# Vibrational free energy and entropy of ionisation

## Problem

A localised donor level loses one electron to the conduction band. The loss changes the harmonic angular frequencies of the crystal from $\omega_i$ to $\omega_i'$, with $i=1,\dots,M$.

(a) Derive the vibrational free energy of ionisation.
(b) Derive the entropy and internal energy of ionisation, and find their signs when the modes soften.
(c) Find the limit $T\to0$.
(d) Find the behaviour at high temperature.
(e) Show how the result enters the occupation of the level.
(f) Evaluate the result for a model of the oxygen vacancy in ZnO.

## Premises and conventions

1. In each charge state the nuclei vibrate harmonically about the relaxed minimum of that state. All $M$ frequencies are positive, and $M$ is the same in both states because ionisation removes no atom.
2. The frequencies and the energies of the minima do not depend on temperature, and the volume is fixed.
3. The electron in the conduction band does not alter the frequencies.
4. The defects are independent of one another. The electronic degeneracy of each charge state is a separate factor $g_q$.
5. $\Delta$ means ionised minus neutral, $k$ is the Boltzmann constant, and $x_i=\hbar\omega_i/kT$, $x_i'=\hbar\omega_i'/kT$.
6. "Softening" means that, with both sets in ascending order, $\omega_i'\le\omega_i$ for every $i$ and $\omega_i'<\omega_i$ for at least one.

## Solution

### (a) Free energy

One oscillator has the levels $\hbar\omega(n+\tfrac12)$, $n=0,1,2,\dots$. Its partition function is a geometric series with ratio $e^{-x}<1$:

$$z=\sum_{n=0}^{\infty}e^{-x(n+1/2)}=\frac{e^{-x/2}}{1-e^{-x}}=\frac{1}{2\sinh(x/2)} .$$

Its free energy is therefore

$$f(\omega)=-kT\ln z=kT\ln\!\left[2\sinh\frac{\hbar\omega}{2kT}\right].$$

Harmonic modes are independent, so their partition functions multiply and their free energies add. Subtracting the neutral sum from the ionised sum gives

$$\boxed{\;\Delta F_{\rm vib}=kT\sum_{i=1}^{M}\ln\frac{\sinh(\hbar\omega_i'/2kT)}{\sinh(\hbar\omega_i/2kT)}\;}$$

The factors of 2 cancel because both states have $M$ modes. The result is a difference of two complete sums, so it does not depend on which final mode is paired with which initial mode.

### (b) Entropy, internal energy and signs

At fixed volume $s=-\partial f/\partial T$. Since $\partial x/\partial T=-x/T$,

$$s=k\left[\frac{x}{2}\coth\frac{x}{2}-\ln\!\left(2\sinh\frac{x}{2}\right)\right].$$

The internal energy follows from $u=f+Ts$, in which the logarithms cancel:

$$u=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT}.$$

Hence

$$\Delta U_{\rm vib}=\sum_i\left[\frac{\hbar\omega_i'}{2}\coth\frac{x_i'}{2}-\frac{\hbar\omega_i}{2}\coth\frac{x_i}{2}\right],\qquad \Delta S_{\rm vib}=\frac{\Delta U_{\rm vib}-\Delta F_{\rm vib}}{T}.$$

The signs follow from the derivatives with respect to frequency:

$$\frac{\partial f}{\partial\omega}=\frac{\hbar}{2}\coth\frac{x}{2}>0,$$

$$\frac{\partial s}{\partial\omega}=-\frac{\hbar}{T}\,\frac{x}{4\sinh^2(x/2)}<0,$$

$$\frac{\partial u}{\partial\omega}=\frac{\hbar}{4}\,\frac{\sinh x-x}{\sinh^2(x/2)}>0 .$$

The last inequality holds because $\sinh x>x$ for $x>0$. Softening therefore gives, at every $T>0$,

$$\Delta F_{\rm vib}<0,\qquad \Delta S_{\rm vib}>0,\qquad \Delta U_{\rm vib}<0 .$$

The temperature dependence follows from the heat capacity of one mode,

$$c_V=\frac{\partial u}{\partial T}=k\left[\frac{x/2}{\sinh(x/2)}\right]^2 .$$

The power series of $\sinh(y)/y$ has positive coefficients, so $c_V$ decreases as $\omega$ increases. Softening thus raises the total heat capacity, and both $\Delta U_{\rm vib}$ and $\Delta S_{\rm vib}$ increase with temperature.

### (c) Low temperature

Write $2\sinh(x/2)=e^{x/2}(1-e^{-x})$. Then

$$f=\frac{\hbar\omega}{2}+kT\ln(1-e^{-x}),\qquad s=k\left[\frac{x}{e^{x}-1}-\ln(1-e^{-x})\right].$$

As $T\to0$ at fixed $\omega>0$, $x\to\infty$. The thermal term of $f$ and the whole of $s$ vanish, which leaves

$$\boxed{\;\Delta F_{\rm vib}\to\Delta U_{\rm vib}\to\sum_i\frac{\hbar(\omega_i'-\omega_i)}{2},\qquad \Delta S_{\rm vib}\to0\;}$$

This is the change in zero-point energy.

### (d) High temperature

With $y=x/2$, the series $\sinh(y)/y=1+y^2/6+O(y^4)$ gives

$$\ln\!\left(2\sinh\frac{x}{2}\right)=\ln x+\frac{x^2}{24}+O(x^4).$$

The function $\ln[\sinh(y)/y]$ is analytic for $|y|<\pi$. The expansion therefore converges for $\hbar\omega<2\pi kT$ and may be differentiated term by term. Let

$$Q=\sum_i\hbar^2(\omega_i'^2-\omega_i^2).$$

The sum over modes becomes

$$\Delta F_{\rm vib}=kT\sum_i\ln\frac{\omega_i'}{\omega_i}+\frac{Q}{24kT}+O(T^{-3}).$$

Taking $-\partial/\partial T$ gives

$$\boxed{\;\Delta S_{\rm vib}=k\sum_i\ln\frac{\omega_i}{\omega_i'}+\frac{Q}{24kT^2}+O(T^{-4})\;}$$

In $\Delta U=\Delta F+T\Delta S$ the logarithms cancel and the two terms in $Q$ add:

$$\boxed{\;\Delta U_{\rm vib}=\frac{1}{12kT}\sum_i\hbar^2(\omega_i'^2-\omega_i^2)+O(T^{-3})\;}$$

The entropy tends to a constant, while the internal energy tends to zero. For softening $Q<0$, so $\Delta U_{\rm vib}$ is negative and rises towards zero; its magnitude is what falls as $1/T$. In this limit the free energy of ionisation is entropic, $\Delta F_{\rm vib}\simeq-T\Delta S_{\rm vib}$.

### (e) Occupation of the level

Let $E_0$ and $E_+$ be the energies of the neutral and ionised minima, without zero-point energy. The neutral site holds one more electron. At Fermi level $E_F$, the grand-canonical weights of the two states give the ratio of their probabilities:

$$\frac{p_+}{p_0}=\frac{g_+}{g_0}\exp\!\left[-\frac{E_+-E_0+\Delta F_{\rm vib}+E_F}{kT}\right].$$

Define $\varepsilon=E_0-E_+$. Then

$$\frac{p_+}{p_0}=\frac{g_+}{g_0}\exp\!\left[\frac{\varepsilon-\Delta F_{\rm vib}-E_F}{kT}\right].$$

Vibrations replace $\varepsilon$ by $\varepsilon-\Delta F_{\rm vib}$. Softening moves this effective level up and favours ionisation. Any further charge state of the site changes the normalisation of the probabilities but not this ratio.

For a non-degenerate, isotropic parabolic band of mass $m_c$ with its edge at $E_c$,

$$n=N_c\,e^{-(E_c-E_F)/kT},\qquad N_c=2\left(\frac{m_ckT}{2\pi\hbar^2}\right)^{3/2}.$$

Setting $p_+=p_0$ and eliminating $E_F$ gives the electron density at which the two charge states are equally probable:

$$n^*=\frac{g_+}{g_0}\,N_c\,\exp\!\left[-\frac{E_i+\Delta F_{\rm vib}}{kT}\right],\qquad E_i=E_c-\varepsilon .$$

The vibrational factor in $n^*$ is

$$r=e^{-\Delta F_{\rm vib}/kT}=\prod_i\frac{\sinh(x_i/2)}{\sinh(x_i'/2)} .$$

If the ionisation energy is instead specified at $T\to0$, it already contains the zero-point shift. The term to add at temperature $T$ is then $\Delta F_{\rm vib}(T)-\Delta F_{\rm vib}(0)$.

### (f) Illustration: a model oxygen vacancy in ZnO

**Data.** Take $T=$ 300 K and the transition from the neutral to the singly ionised vacancy. In the model, three modes are assumed to soften and all others are assumed unchanged:

| Mode | assumed $\hbar\omega_i$ (meV) | assumed $\hbar\omega_i'$ (meV) |
|---|---|---|
| 1 | 20 | 16 |
| 2 | 24 | 20 |
| 3 | 30 | 27 |

The electronic ionisation energy is assumed to be $E_i=$ 0.3 eV. The neutral state is assumed to be a spin singlet and the ionised state a spin doublet, without orbital degeneracy, so $g_+/g_0=$ 2. The conduction-band mass is $m_c=$ 0.24 $m_e$ (compiled low-temperature value, Karazhanov 2005), assumed to hold at 300 K as well.

**Vibrational quantities.** The thermal energy is $kT=$ 25.9 meV. The zero-point shift is −5.50 meV, and the limiting entropy is $\Delta S_{\rm vib}/k\to$ 0.511. At 300 K the expressions of parts (a) and (b), and the expansions of part (d) with all terms written there, give:

| Quantity | full expression (meV) | high-temperature form (meV) |
|---|---|---|
| $\Delta F_{\rm vib}$ | −14.0 | −14.0 |
| $\Delta U_{\rm vib}$ | −1.54 | −1.58 |
| $T\Delta S_{\rm vib}$ | 12.4 | 12.4 |

The two values of $\Delta F_{\rm vib}$ agree to within one per cent. The entropy at this temperature is $\Delta S_{\rm vib}/k=$ 0.481, below its limiting value, as the increase found in part (b) requires.

Temperature is varied in the plot of $\Delta F_{\rm vib}$ and $\Delta U_{\rm vib}$, with the mode energies held at the values assumed above. On cooling, both full curves approach the zero-point shift of −5.50 meV, while the high-temperature forms drop below them. On warming, each full curve joins its high-temperature form, and the gap between $\Delta U_{\rm vib}$ and $\Delta F_{\rm vib}$, which is $T\Delta S_{\rm vib}$, widens.

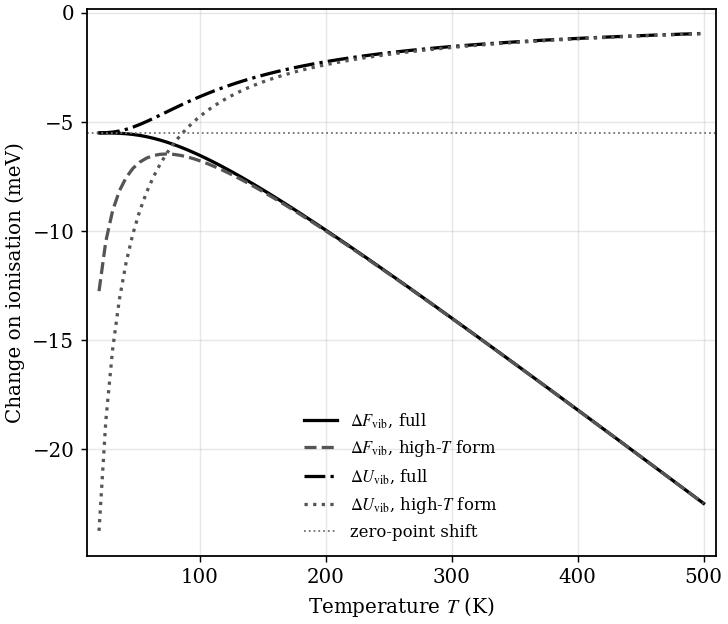

**Effect on occupation.** The effective level moves up by 14.0 meV. Of this, 8.49 meV is the thermal part, which remains if $E_i$ is specified at $T\to0$ instead. The vibrational factor is $r=$ 1.72.

The band has $N_c=$ 2.95 × 10¹⁸ cm⁻³. Without the frequency change, the two charge states would be equally probable at $n^*=$ 5.38 × 10¹³ cm⁻³. With it,

$n^*=$ **9.25 × 10¹³ cm⁻³**.

This density is far below $N_c$, consistent with the non-degenerate band assumed in part (e). In this model, mode softening therefore keeps the ionised state the more probable of the two up to an electron density larger by the factor $r$.